Energy scales of H₂: electrons, vibration, rotation

Result. Let m be the electron mass, M the mass of one nucleus, a the electronic length and κ = (m/M)^(1/4). With E_el = ħ²/(m a²),

  vibrational quantum: ħω ~ κ² E_el
  rotational constant: B ~ κ⁴ E_el
  zero-point amplitude of the bond length: ~ κa
  zero-point momentum of the nuclei: ~ ħ/(κa)
  and hence (ħω)² ~ E_el B.

I write X ~ Y when X/Y tends to a finite, nonzero number as κ → 0 with the scaled electronic problem held fixed. Both routes below also deliver those numbers.

COMMON START

I take the nonrelativistic Coulomb Hamiltonian of H₂. With e the elementary charge, set a = 4πε₀ħ²/(m e²). Then e²/(4πε₀a) = ħ²/(m a²) = E_el. Measuring all lengths in a, the electronic kinetic energy and every Coulomb term acquire the same factor E_el. At fixed nuclear separation R the electronic Hamiltonian, nuclear repulsion included, is therefore E_el times an operator that contains ρ = R/a but not M. Its lowest eigenvalue has the form

  U(R) = E_el w(ρ), with w independent of κ.

I let the nuclei move on this one curve, with a spin-singlet electronic state that has no angular momentum about the axis. I assume that w is smooth near a unique minimum at ρ₀ > 0, with w₂ = w″(ρ₀) > 0. The relative motion has reduced mass μ = M/2 and Hamiltonian

  H = P²/(2μ) + U(R).

The mass enters through one combination:

  ħ²/(2μa²) = ħ²/(M a²) = (m/M) E_el = κ⁴ E_el.  (1)

ROUTE 1: RESCALE THE NUCLEAR WAVE EQUATION

I write the nuclear wavefunction as f(R)/R times a spherical harmonic of angular momentum J. Dividing the radial equation by E_el and using (1) gives

  −κ⁴ f″ + [w(ρ) + κ⁴ J(J+1)/ρ²] f = ε f,  (2)

where primes are derivatives with respect to ρ and ε is the energy in units of E_el.

Next I find the width of the low states. Put ρ = ρ₀ + λu, with λ to be chosen. The kinetic term becomes −(κ⁴/λ²) ∂²/∂u², and the leading variation of the potential is λ² w₂u²/2. Both have the same order in κ when κ⁴/λ² = λ², so λ = κ. This is where the fourth root comes from.

With λ = κ, and w₃ = w‴(ρ₀), the operator in (2) is

  w(ρ₀) + κ² [−∂²/∂u² + w₂u²/2] + κ³ w₃u³/6 + κ⁴ [w⁗(ρ₀)u⁴/24 + J(J+1)/ρ₀²] + …

The bracket at order κ² is an oscillator. Set q = √(w₂/2). In the variable √q u it becomes q(−∂² + square of the variable), whose eigenvalues are q(2v+1), v = 0, 1, 2, … Since 2q = √(2w₂), the vibrational part of ε is κ²√(2w₂)(v + 1/2).

For the higher terms I use a symmetry. Reversing the signs of u and κ together leaves the operator unchanged, so the perturbation series of each level has even powers of κ. The cubic term first acts in second order, where it contributes κ³·κ³/κ² = κ⁴. It does not contain J. The first J-dependent term beyond the constant J(J+1)/ρ₀² is proportional to κ⁵u. Its first-order value vanishes by parity, and its product with the cubic term enters at κ⁵·κ³/κ² = κ⁶. Thus, for fixed v and J,

  ε = w(ρ₀) + κ²√(2w₂)(v + 1/2) + κ⁴[J(J+1)/ρ₀² + c_v] + O(κ⁶),  (3)

with c_v independent of J and κ. I read off

  ħω = √(2w₂) κ² E_el,  B = κ⁴ E_el/ρ₀².  (4)

The oscillator ground state is exp(−qu²/2). Its Gaussian integrals are ⟨u²⟩ = 1/(2q) and ⟨−∂²/∂u²⟩ = q/2. Let x = R − aρ₀ = κau, and let P now denote the radial momentum −iħ∂/∂x = −(iħ/κa)∂/∂u. To leading order,

  ⟨x²⟩ = κ²a²/√(2w₂),  ⟨P²⟩ = √(2w₂) ħ²/(4κ²a²).  (5)

The square roots are the stated amplitude and momentum. Squaring the first part of (4) and dividing by E_el times the second gives

  (ħω)² = 2w₂ρ₀² E_el B.  (6)

The factor 2w₂ρ₀² contains no κ, which completes this route.

ROUTE 2: COMMUTATORS AND SUM RULES

Here I solve no wave equation. I get the gaps and mean squares from operator identities.

Vibration. For J = 0 I keep the quadratic part of the curve:

  H_v = P²/(2μ) + kx²/2, with k = w₂E_el/a² and [x, P] = iħ.

Then [H_v, x] = −iħP/μ and [H_v, P] = iħkx. Combining them,

  [H_v, [H_v, x]] = (ħ²k/μ) x.  (7)

I take the matrix element of (7) between the ground state 0 and an eigenstate f:

  (E_f − E_0)² x_f0 = (ħ²k/μ) x_f0.

Every state that x connects to the ground state therefore lies above it by ħω = ħ√(k/μ). The case f = 0 gives x_00 = 0.

Such a state exists, because the double commutator with x outside gives

  Σ_f (E_f − E_0)|x_f0|² = (1/2)⟨[x, [H_v, x]]⟩ = ħ²/(2μ),  (8)

which is not zero. All contributing gaps equal ħω, so the gap comes out of the sum and completeness gives

  ⟨x²⟩ = Σ_f |x_f0|² = ħ²/(2μħω).

The first commutator also gives |P_f0| = μω|x_f0|, hence ⟨P²⟩ = μ²ω²⟨x²⟩ = μħω/2.

Now I insert k and (1):

  (ħω)² = 2w₂ E_el · ħ²/(2μa²) = 2w₂ κ⁴ E_el²,
  ⟨x²⟩ = κ⁴E_el a²/(ħω) = κ²a²/√(2w₂),
  ⟨P²⟩ = ħ²/(4⟨x²⟩) = √(2w₂) ħ²/(4κ²a²).

These are the vibrational half of (4) and both parts of (5).

Rotation. I hold R at R₀ = aρ₀. The rotor Hamiltonian is H_r = L²/(2μR₀²), with L the angular momentum, so it has one energy for each J. Let n be the unit vector along the bond, with Cartesian components n_i. The squared gradient of n_i on the unit sphere is 1 − n_i². The kinetic operator then gives

  [n_i, [H_r, n_i]] = (ħ²/(μR₀²)) (1 − n_i²).

Summing over the three components and using Σ n_i² = 1, the right side becomes 2ħ²/(μR₀²). The sum rule in the J = 0 ground state is

  Σ_i Σ_f (E_f − E_0)|⟨f|n_i|0⟩|² = ħ²/(μR₀²).  (9)

The vector n takes J = 0 into J = 1, so a single gap E₁ − E₀ occurs in (9). The weights add up to ⟨n²⟩ = 1. Therefore E₁ − E₀ = ħ²/(μR₀²). The rotor levels are BJ(J+1), so this gap is 2B and, with (1),

  B = ħ²/(2μR₀²) = κ⁴E_el/ρ₀².

Together with the value of (ħω)² above, this gives (6) again.

WHAT EACH ROUTE ASSUMES

Both routes assume nonrelativistic Coulomb forces, motion on one electronic curve of the stated symmetry, two equal nuclear masses, and a minimum with ρ₀ > 0 and w₂ > 0. They share the scaled curve w and relation (1).

Route 1 further assumes that v and J stay fixed as κ → 0, that w can be expanded to the orders used, and that the states are localised at the minimum. The range of u may then be extended to the whole line. In return it orders the corrections and shows that coupling between rotation and vibration enters the energy at κ⁶.

Route 2 assumes from the outset a quadratic curve with x on the whole line, and a rotor of fixed length. It needs a normalisable ground state and a complete set of eigenstates. It needs neither the wavefunctions nor the order of the discarded terms.

NUMBERS AND A CHECK ON A SOLVABLE CURVE

For two protons κ = 0.153. The bare scales are

  E_el = 27.2 eV
  κ²E_el = 635 meV
  κ⁴E_el = 14.8 meV.

To test the prefactors I use a model curve with proton masses, w = d(1 − ρ₀/ρ)², with assumed d = 0.3 and assumed ρ₀ = 1.5. What follows belongs to this model. Its curvature is w₂ = 2d/ρ₀², so (4) and (5) give

  ħω = 464 meV
  B = 6.59 meV
  √⟨x²⟩ = 9.46 pm.

The ordering is B < ħω < E_el, and (6) becomes (ħω)² = 4d E_el B.

For this w, equation (2) contains a constant, a 1/ρ term and a 1/ρ² term, like the radial equation of a one-electron atom. Its bound levels are

  ε = d − d²ρ₀²/[κ²(v + 1/2) + √(κ⁴(J + 1/2)² + dρ₀²)]².

Expanding in κ² gives

  ε = κ²(2√d/ρ₀)(v + 1/2) + (κ⁴/ρ₀²)[(J + 1/2)² − 3(v + 1/2)²] + O(κ⁶).

The first term is ħω(v + 1/2)/E_el, and the J-dependent part of the second is BJ(J+1)/E_el, as (3) requires. The first vibrational gap is ħω − 6B through order κ⁴, or 424 meV. The closed formula gives 426 meV. For the first rotational gap, 2B = 13.2 meV, and the closed formula gives 12.6 meV.

One consequence of (4): with w held fixed, multiplying both nuclear masses by 4 halves ħω and divides B by 4, while (ħω)²/(E_el B) keeps its value.

Compared with the leading laws ħω ∝ (M/m)^(−1/2) and 2B ∝ (M/m)^(−1), the first vibrational and rotational gaps of the closed formula lie lower for light nuclei and approach these laws as M/m grows. All four are plotted in units of E_el against M/m = κ⁻⁴, for the model curve with d = 0.3 and ρ₀ = 1.5 held fixed. The vertical line marks two protons, M/m = 1836, where the rotational gap lies well below the vibrational one and both lie below E_el.

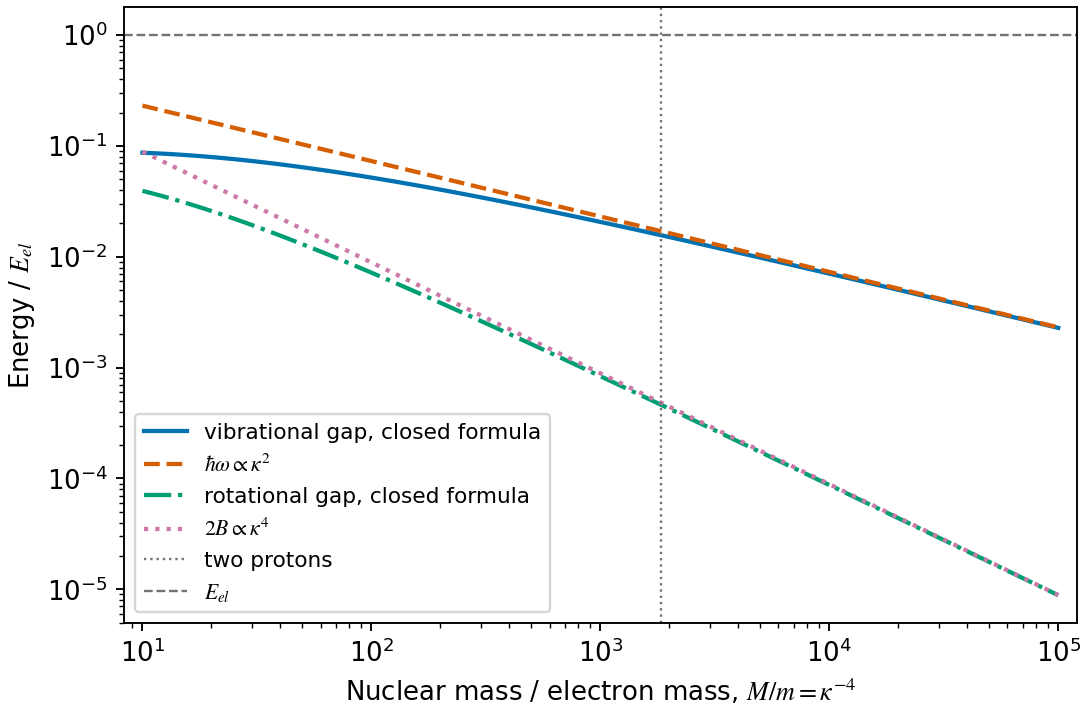

